# Thermal lineshape of a single-mode oxide defect

An oxide trap that captures a carrier changes its charge, and the surrounding atoms relax to new positions. The energy given up by the carrier goes into lattice vibrations. The problems below derive the probability that a given number of vibrational quanta is released, and then evaluate it for a model trap in an Al2O3 gate oxide.

**Premises.** One vibrational mode of angular frequency $\omega$ couples to the trap. The frequency is the same before and after capture; the equilibrium position shifts. The electronic matrix element $V$ does not depend on the mode coordinate (Condon approximation), and the rate follows Fermi's golden rule. Before the transition the mode is in thermal equilibrium at temperature $T$, with mean occupation

$$n=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

**Sign convention.** The integer $p$ is the number of quanta after the transition minus the number before. Positive $p$ means net release to the lattice, negative $p$ net absorption from it.

## Problem 1: From two parabolas to a lineshape

Before capture the mode has potential energy $\tfrac12M\omega^2x^2$, and after capture $\tfrac12M\omega^2(x-d)^2$, where $M$ is the mode mass. The minimum of the first total-energy curve lies higher than that of the second by $E$. Express the shift by a dimensionless number $S$, and write the capture rate in terms of release probabilities $W_p$.

**Solution.** Use the lowering operator of the initial oscillator,

$$a=\sqrt{\frac{M\omega}{2\hbar}}\left(x+\frac{i\,p_x}{M\omega}\right),\qquad [a,a^\dagger]=1,$$

where $p_x$ is the momentum. Replacing $x$ by $x-d$ turns $a$ into $a-g$, with $g=d\sqrt{M\omega/2\hbar}$. The Huang-Rhys factor is

$$S=g^2=\frac{M\omega d^2}{2\hbar}.$$

The relaxation energy, which is the height of the final parabola at $x=0$ above its minimum, is then

$$E_R=\tfrac12M\omega^2d^2=S\hbar\omega .$$

Let $|m\rangle$ be the initial oscillator states, $|m'_f\rangle$ the final ones, and $P_m=(1-t)t^m$ with $t=e^{-\hbar\omega/k_BT}$ the thermal populations. The zero-point energies are equal and cancel, so energy conservation requires $E=(m'-m)\hbar\omega$. Grouping the golden-rule sum by $p=m'-m$ gives

$$k=\frac{2\pi}{\hbar}|V|^2F(E),\qquad F(E)=\sum_pW_p\,\delta(E-p\hbar\omega),$$

$$W_p=\sum_mP_m\,|\langle (m+p)_f|m\rangle|^2,$$

where the last sum runs over $m\ge0$ with $m+p\ge0$. The function $F$ is the lineshape.

For capture from a band, $k$ is summed over carrier states. If $V$ is the same for all of them, their density is $D_c(E)$ and their occupation $f(E)$, the delta functions give

$$k_{\rm band}=\frac{2\pi}{\hbar}|V|^2\sum_pW_p\,D_c(p\hbar\omega)f(p\hbar\omega).$$

Each $W_p$ therefore weights the carriers that lie $p\hbar\omega$ above the relaxed trap level.

## Problem 2: The cold lattice

Find $W_p$ at $T=0$.

**Solution.** Define the displacement operator $D(\gamma)=\exp(\gamma a^\dagger-\gamma^*a)$. For operators whose commutator is a number, $e^{A+B}=e^Ae^Be^{-[A,B]/2}$. With $A=\gamma a^\dagger$ and $B=-\gamma^*a$ the commutator is $|\gamma|^2$, so

$$D(\gamma)=e^{-|\gamma|^2/2}\,e^{\gamma a^\dagger}e^{-\gamma^*a}.$$

Since $D(g)\,a\,D(g)^\dagger=a-g$, the final states are $|m'_f\rangle=D(g)|m'\rangle$. At $T=0$ the initial state is $|0\rangle$, which $e^{ga}$ leaves unchanged. Hence

$$\langle p_f|0\rangle=\langle p|D(-g)|0\rangle=e^{-S/2}\frac{(-g)^p}{\sqrt{p!}},\qquad
W_p(T=0)=e^{-S}\frac{S^p}{p!}\quad(p\ge0).$$

This is a Poisson distribution with mean $S$. For $p<0$ the weight is zero, because the ground state has no quanta to give.

## Problem 3: Thermal average of a displacement

Show that $\langle D(\gamma)\rangle=e^{-|\gamma|^2(n+1/2)}$ in thermal equilibrium.

**Solution.** Expand both exponentials of the ordered form. Terms with unequal powers of $a^\dagger$ and $a$ have no diagonal elements, so

$$\langle D(\gamma)\rangle=e^{-|\gamma|^2/2}\sum_{k=0}^\infty\frac{(-|\gamma|^2)^k}{(k!)^2}\,\langle a^{\dagger k}a^k\rangle .$$

The remaining average is a differentiated geometric series:

$$\langle a^{\dagger k}a^k\rangle=(1-t)\sum_{m\ge k}\frac{m!}{(m-k)!}\,t^m
=(1-t)\frac{k!\,t^k}{(1-t)^{k+1}}=k!\,n^k,$$

because $n=t/(1-t)$. One factor $k!$ cancels, and the sum over $k$ becomes $e^{-n|\gamma|^2}$. Together with the prefactor this gives the stated result.

## Problem 4: All weights in one function

Calculate the characteristic function $\chi(\theta)=\sum_pW_pe^{ip\theta}$.

**Solution.** Let $N=a^\dagger a$ count the initial quanta and $N_f=D(g)ND(g)^\dagger$ the final ones. Inserting the definition of $W_p$ gives

$$\chi(\theta)=\langle e^{-i\theta N}e^{i\theta N_f}\rangle
=\langle e^{-i\theta N}D(g)\,e^{i\theta N}D(g)^\dagger\rangle .$$

Conjugation with $e^{-i\theta N}$ multiplies $a^\dagger$ by $e^{-i\theta}$ and $a$ by $e^{i\theta}$. The first three factors thus form $D(ge^{-i\theta})$, and

$$\chi(\theta)=\langle D(ge^{-i\theta})\,D(-g)\rangle .$$

Two displacements combine as $D(\alpha)D(\beta)=e^{(\alpha\beta^*-\alpha^*\beta)/2}D(\alpha+\beta)$. Here the exponent of the prefactor is

$$\tfrac12S\left(e^{i\theta}-e^{-i\theta}\right)=iS\sin\theta,$$

and the combined displacement has

$$|\gamma|^2=S\,|e^{-i\theta}-1|^2=2S(1-\cos\theta).$$

Problem 3 then yields

$$\chi(\theta)=\exp\left[-S(2n+1)(1-\cos\theta)+iS\sin\theta\right].$$

Writing the sine and cosine as exponentials separates release from absorption:

$$\chi(\theta)=\exp\left[S(n+1)(e^{i\theta}-1)+Sn(e^{-i\theta}-1)\right].$$

This is the characteristic function of $p=k_+-k_-$, where $k_+$ and $k_-$ are independent Poisson numbers with means $S(n+1)$ and $Sn$. The first can be read as released quanta and the second as absorbed quanta.

## Problem 5: The thermal weights

Extract $W_p$ for $n>0$ and both signs of $p$.

**Solution.** For $p\ge0$, collect all terms with $k_-=k$ and $k_+=k+p$:

$$W_p=e^{-S(2n+1)}\sum_{k=0}^\infty\frac{[S(n+1)]^{k+p}(Sn)^k}{(k+p)!\,k!}.$$

Set $y=2S\sqrt{n(n+1)}$. The numerator equals

$$\left(\frac{n+1}{n}\right)^{p/2}\left(\frac y2\right)^{2k+p}.$$

The modified Bessel function has the series $I_p(y)=\sum_k(y/2)^{2k+p}/[k!\,(k+p)!]$. For $p=-q<0$ the roles of the two Poisson numbers are exchanged, which gives $[n/(n+1)]^{q/2}I_q(y)$. Both cases are covered by

$$\boxed{W_p=e^{-S(2n+1)}\left(\frac{n+1}{n}\right)^{p/2}I_{|p|}\!\left(2S\sqrt{n(n+1)}\right)}$$

As $n\to0$, the $k=0$ term of the series survives for $p\ge0$ and returns the Poisson weights of Problem 2.

## Problem 6: Position, width and detailed balance

Find the mean and variance of the released energy, and the ratio of emission to capture between the trap and one carrier state.

**Solution.** The cumulants $\kappa_j$ are defined by $\ln\chi=\sum_j\kappa_j(i\theta)^j/j!$. Expanding the exponentials of Problem 4 gives

$$\kappa_j=S\left[(n+1)+(-1)^jn\right].$$

The mean of $p$ is $S$, the variance is $S(2n+1)$, and the third central moment is $S$. In energy units the mean is $E_R$ at every temperature, and the variance is

$$\sigma_E^2=S(\hbar\omega)^2\coth\frac{\hbar\omega}{2k_BT}.$$

For $k_BT\gg\hbar\omega$ this tends to $2E_Rk_BT$.

The boxed result also gives

$$\frac{W_{-p}}{W_p}=\left(\frac{n}{n+1}\right)^p=e^{-p\hbar\omega/k_BT}.$$

For emission back into the same carrier state, the displacement is $-d$, so $S$ is unchanged, and the electronic energy drop is $-E$. With the mode in equilibrium in the occupied trap, the weight for emission is $W_{-p}$. The ratio of emission from a filled trap to capture from a filled carrier state is therefore $e^{-E/k_BT}$.

## Problem 7: A trap in an Al2O3 gate oxide at low temperature

A model Al2O3 trap has an assumed Huang-Rhys factor $S=$ 25 and an assumed phonon energy $\hbar\omega=$ 50 meV. The oxide is at 77 K.

(a) Find the occupation, the relaxation energy and the linewidth.
(b) Tabulate weights, and compare them with $T=0$ and 300 K.
(c) Test a Gaussian with the same mean and variance.

**Solution (a).** The ratio $\hbar\omega/k_BT$ is 7.54, so

- the occupation is $n=$ 5.34 × 10⁻⁴,
- the Bessel argument is $y=$ 1.16,
- the relaxation energy is $E_R=$ 1.25 eV,
- the standard deviation of the line is $\sigma_E=$ 250 meV.

At 300 K the same trap has $n=$ 0.169 and $\sigma_E=$ 289 meV.

**Solution (b).** The column for $T=0$ uses the Poisson weights, the other two the boxed formula.

| $p$ | $p\hbar\omega$ (eV) | $W_p$ at $T=0$ | $W_p$ at 77 K | $W_p$ at 300 K |
|---|---|---|---|---|
| −5 | −0.250 | 0 | 5.06 × 10⁻²³ | 5.08 × 10⁻⁹ |
| 0 | 0 | 1.39 × 10⁻¹¹ | 1.84 × 10⁻¹¹ | 1.13 × 10⁻⁶ |
| 5 | 0.250 | 1.13 × 10⁻⁶ | 1.17 × 10⁻⁶ | 8.04 × 10⁻⁵ |
| 10 | 0.500 | 3.65 × 10⁻⁴ | 3.68 × 10⁻⁴ | 0.00187 |
| 25 | 1.25 | 0.0795 | 0.0795 | 0.0690 |

Cooling from 300 K to 77 K divides the weight at $p=0$ by 6.15 × 10⁴, and the weight at $p=10$ by 5.08. At $p=S$ the weight rises on cooling, because the line becomes narrower. A carrier level close to the relaxed trap level thus loses more of its capture weight than one that lies ten quanta above it.

The occupation at 77 K is small, yet it still changes the weight at $p=0$. Relative to $T=0$ the weight is multiplied by

$$\frac{W_0(T)}{W_0(0)}=e^{-2Sn}I_0(y),$$

which equals 1.33. The reason is visible in the series of Problem 5. The term with one quantum absorbed and one released, divided by the term with none, is $y^2/4=S^2n(n+1)=$ 0.334. The factor $S^2$ offsets much of the smallness of $n$.

For a carrier state five quanta above the trap level, the emission-to-capture ratio of Problem 6 is 4.34 × 10⁻¹⁷ at 77 K.

**Solution (c).** The spacing of $p$ is one, so the Gaussian estimate of a weight is

$$W_p^{\rm G}=\frac{1}{\sqrt{2\pi S(2n+1)}}\exp\left[-\frac{(p-S)^2}{2S(2n+1)}\right].$$

At 77 K it gives 0.0797 at $p=S$, against 0.0795 from the boxed formula. At $p=0$ it gives 3.01 × 10⁻⁷, against 1.84 × 10⁻¹¹, and so overstates the weight by a factor of 1.63 × 10⁴. For this model trap, matching the mean and variance reproduces the centre of the line to within one percent but not the capture weight of carriers at the relaxed trap level. That weight has to be taken from

$$W_0=e^{-S(2n+1)}I_0\!\left(2S\sqrt{n(n+1)}\right).$$

The plot below shows the weights at 77 K and 300 K on a logarithmic scale, together with the Gaussian for 77 K, all for $S=$ 25 and $\hbar\omega=$ 50 meV. The Gaussian follows the 77 K weights near the centre, but lies far above them towards $p=0$ and below them at the largest $p$ shown. Warming to 300 K lowers the centre slightly and raises both tails, most strongly near $p=0$.

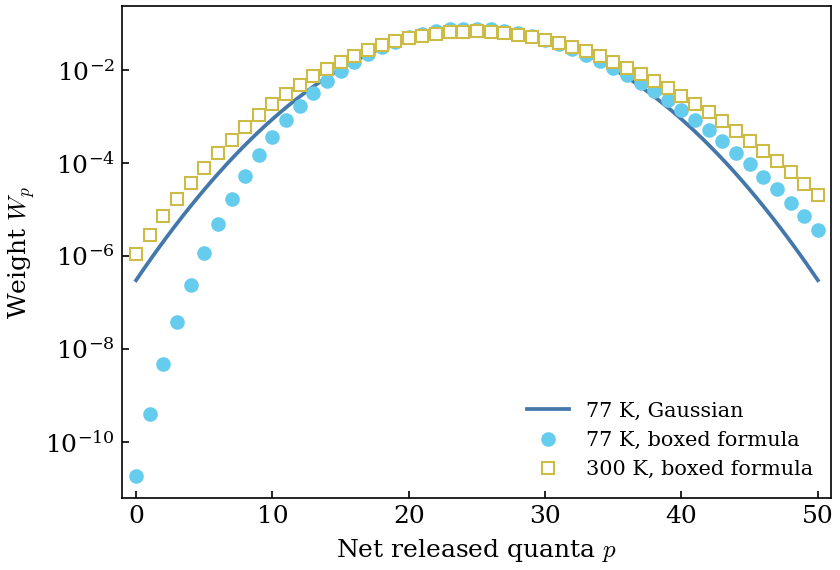

